# Susceptor temperature of greatest Rayleigh number

## Question

During tungsten nitride deposition, N₂ fills the gap between a showerhead at 450 K and a hotter susceptor at 750 K below it. How does the Rayleigh number of the gap respond to each of these changes?

- **A.** The susceptor is heated by 100 K.
- **B.** The showerhead is heated to 550 K, with the susceptor kept at 750 K.
- **C.** Starting from the end state of B, the susceptor is heated by 100 K.
- **D.** Starting from the original state, the pressure is multiplied by 0.8.
- **E.** Starting from the original state, the gap height is multiplied by 1.1.

All conditions not named in a change stay fixed.

## Model and result

The gas is pure N₂, treated as an ideal gas with constant specific heat capacity $c_p$. Its viscosity $\mu$ and thermal conductivity $k$ both vary as $T^n$, with an assumed exponent $n$ = 0.7. The numerical results below are therefore results of this model.

Let $T_h$ be the susceptor temperature, $T_c$ the showerhead temperature and $H$ the gap height. All gas properties are taken at the mean film temperature $T_m=(T_h+T_c)/2$. The Rayleigh number is

$$
\mathrm{Ra}=\frac{g\beta(T_h-T_c)H^3}{(\mu/\rho)\,\bigl(k/(\rho c_p)\bigr)} .
$$

At constant pressure, an ideal gas of molar mass $M$ has $\rho=pM/(RT_m)$ and expansion coefficient $\beta=1/T_m$. The two factors of density contribute $p^2T_m^{-2}$, the expansion coefficient contributes $T_m^{-1}$, and the product $\mu k$ in the denominator contributes $T_m^{-2n}$. Hence

$$
\mathrm{Ra}\propto\frac{p^2H^3(T_h-T_c)}{T_m^{\,3+2n}} .
$$

Heating the susceptor increases the temperature difference, which raises Ra, and the mean temperature, which lowers it. The balance follows from the logarithmic slope at fixed $p$, $H$ and $T_c$:

$$
S=\frac{\partial\ln\mathrm{Ra}}{\partial T_h}
=\frac{1}{T_h-T_c}-\frac{3+2n}{T_h+T_c}
=\frac{(4+2n)T_c-(2+2n)T_h}{(T_h-T_c)(T_h+T_c)} .
$$

For $n>0$ and $T_h>T_c$, the denominator is positive. The numerator falls steadily with $T_h$ and changes sign at

$$
T_h^*=T_c\,\frac{2+n}{1+n}.
$$

Ra therefore rises below $T_h^*$, peaks there and falls above it. With the showerhead at 450 K, the peak lies at 715 K.

## Prediction by reasoning

**A: a small decrease.** The susceptor starts above the peak temperature, so further heating lowers Ra even though the temperature difference grows. The two influences oppose each other. For the size, multiply the slope $S$ at the midpoint of the step by the step itself: $\ln\mathrm{Ra}$ changes by about −0.066.

**B: a strong decrease.** A hotter showerhead reduces the temperature difference and raises the mean temperature. Both influences lower Ra. The smaller difference alone multiplies Ra by 0.667, so the full factor must lie below this value.

**C: a small increase.** The peak temperature is proportional to $T_c$. Heating the showerhead to 550 K moves the peak to 874 K. The whole susceptor step, from 750 K to 850 K, now lies below the peak. The same step that lowered Ra in A therefore raises it here. The midpoint estimate for the change in $\ln\mathrm{Ra}$ is about 0.074.

**D: a decrease with the square of pressure.** Density enters twice, so Ra follows $p^2$. The peak temperature does not contain $p$ and stays in place.

**E: an increase with the cube of height.** Ra follows $H^3$. The peak temperature again stays in place.

## Prediction by calculation

Let a prime mark the state after a change. The unknown common prefactor cancels in the ratio:

$$
\frac{\mathrm{Ra}'}{\mathrm{Ra}}
=\left(\frac{p'}{p}\right)^2
\left(\frac{H'}{H}\right)^3
\frac{T_h'-T_c'}{T_h-T_c}
\left(\frac{T_h+T_c}{T_h'+T_c'}\right)^{3+2n}.
$$

For A, the temperature difference contributes a factor of 1.33, and the mean temperature contributes 0.703. Their product is 0.938, a decrease of 6.2 %.

| Change | Starting state | Ra after / Ra before | Direction |
|---|---|---:|---|
| A: hotter susceptor | original | 0.938 | down |
| B: hotter showerhead | original | 0.469 | down |
| C: hotter susceptor | after B | 1.08 | up |
| D: lower pressure | original | 0.640 | down |
| E: taller gap | original | 1.33 | up |

In C, Ra rises by 8.3 % relative to the end state of B. Relative to the original state, B and C together multiply Ra by 0.507, so the increase in C does not cancel the decrease in B.

The plot below shows Ra relative to the original state against the susceptor temperature, for showerheads at 450 K and 550 K, with pressure and gap height fixed. Between the two vertical lines, which mark the susceptor step from 750 K to 850 K, the curve for the cooler showerhead is already past its peak and falls, while the curve for the hotter one still rises. The hotter showerhead's curve nevertheless stays well below the other throughout this step.

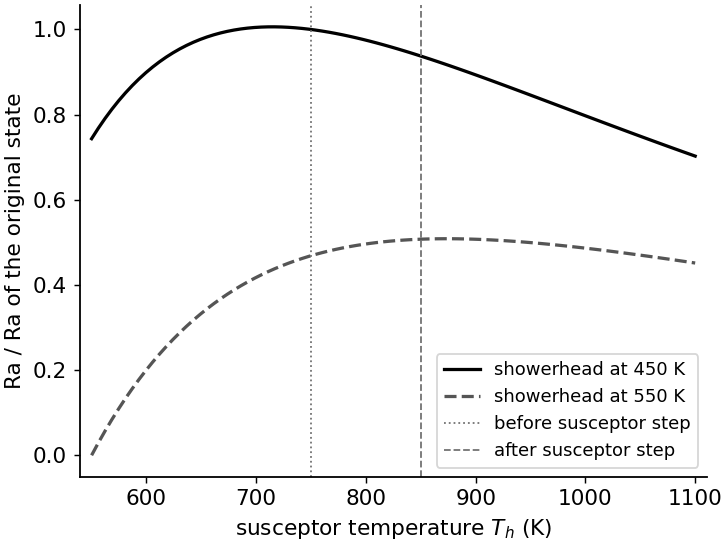

The sign of the response to susceptor heating thus depends on the showerhead temperature. For a small step, compare $T_h$ with $T_c(2+n)/(1+n)$: below this temperature heating raises Ra, and above it heating lowers Ra. For a step that crosses the peak, the ratio formula gives the sign.